Dear colleague,

The activity α of a static gate, its mean number of rising output transitions per cycle, follows from the probability p that its output is 1. Take successive input vectors as independent and identically distributed, and count settled values, without glitches. A rise is a 0 followed by a 1, so

α = p(1 − p) = 1/4 − (p − 1/2)².

Dimensions. Model the gate as a capacitance C switched between 0 and V at clock frequency f, plus a constant leakage current I. These quantities form one independent dimensionless group, I/(CVf), and set the power scale CV²f. Each rise draws charge CV at voltage V, so the mean power is

P = αCV²f + IV = αCV²f(1 + f₀/f) = IV(1 + f/f₀),

with f₀ = I/(αCV). Switching dominates above f₀ and leakage below; the brackets give the corrections.

Fan-in and bias. Let the N inputs be mutually independent, each 1 with probability q. A NAND outputs 0 when all are 1, so

α = q^N (1 − q^N).

For a NOR, replace q by 1 − q. At q = 1/2 both give (2^N − 1)/2^(2N): 1/4 at N = 1, and 2^(−N) at large N, with relative correction −2^(−N). For δ = 1 − q and Nδ ≪ 1, binomial expansion gives the NAND

α = Nδ[1 − (3N − 1)δ/2 + …].

Between this regime and q^N ≪ 1 lies the maximum, 1/4, at q = 2^(−1/N) = 1 − (ln 2)/N + O(1/N²).

For an XOR, (−1)^output is a product of N independent signs, each of mean 1 − 2q. Hence 1 − 2p = (1 − 2q)^N and

α = [1 − (1 − 2q)^(2N)]/4,

which is 1/4 for every N at q = 1/2. For Nq ≪ 1, α = Nq[1 − (2N − 1)q + …]. For Nq ≫ 1 and q ≤ 1/2, α falls short of 1/4 by at most exp(−4Nq)/4. The asymptotes Nq and 1/4 cross at q = 1/(4N).

Your carry gate. A three-input majority outputs 1 when two or three inputs are 1, so p = 3q²(1 − q) + q³ and

α = q²(1 − q)²(3 − 2q)(1 + 2q),

symmetric under q → 1 − q. At small q, α = 3q² − 2q³ + O(q⁴). With x = q − 1/2, p − 1/2 = (3x − 4x³)/2, so near balance α = 1/4 − 9x²/4 + O(x⁴). Setting x = sin θ gives α = cos²(3θ)/4. The crossovers, defined by half the maximum activity, therefore lie at θ = ±π/12, or q = 0.241 and 0.759.

A common maximum of 1/4 caps all four gates in the plot of α against q at N = 3, but the NAND reaches it at q = 0.794, the NOR at 0.206, and the XOR and majority at 1/2. The XOR stays near that maximum over a broad range of bias, while the majority has already lost half its activity at the two marked crossovers.

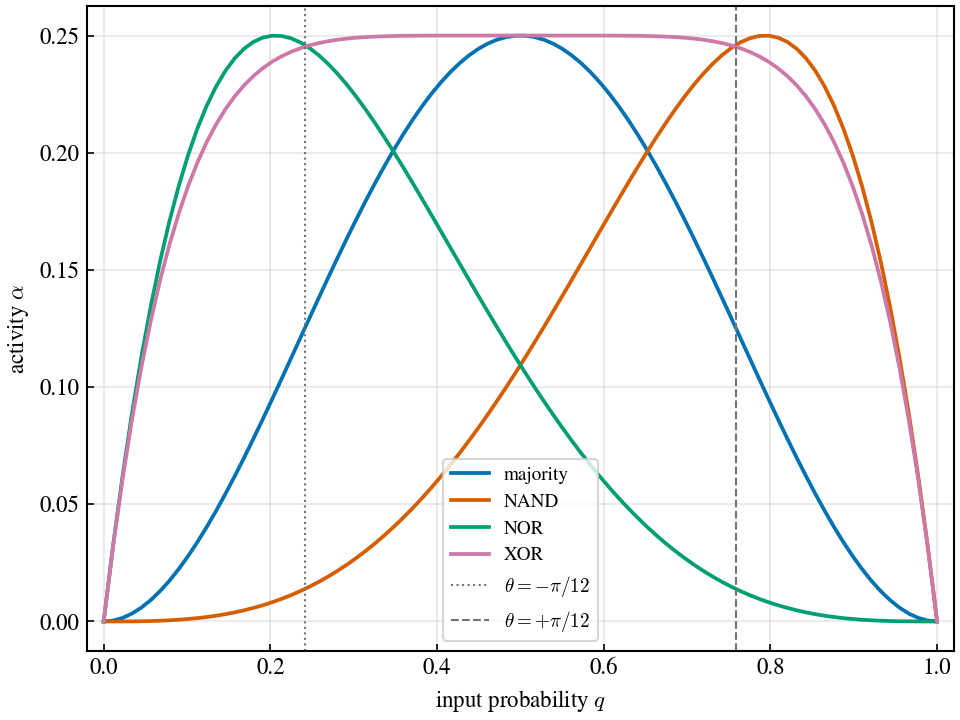

In a ripple adder with independent equiprobable operand bits, a stage generates a carry with probability 1/4 and passes on the incoming one with probability 1/2. Thus pₖ₊₁ = 1/4 + pₖ/2. With p₀ = 0, the kth carry has

pₖ = (1 − 2^(−k))/2, αₖ = (1 − 4^(−k))/4.

Summing n carries gives n/4 − (1 − 4^(−n))/12 rises per cycle, or 7.92 for 32 bits.

Numbers. For one model majority gate assume C = 1 fF, V = 0.8 V, f = 2 GHz and I = 10 nA, so that leakage costs 8 nW. At q = 1/2, α = 1/4, the switching power is 320 nW, and f₀ = 50 MHz. At q = 0.1 you get α = 0.0272, a switching power of 34.8 nW, and f₀ = 459 MHz.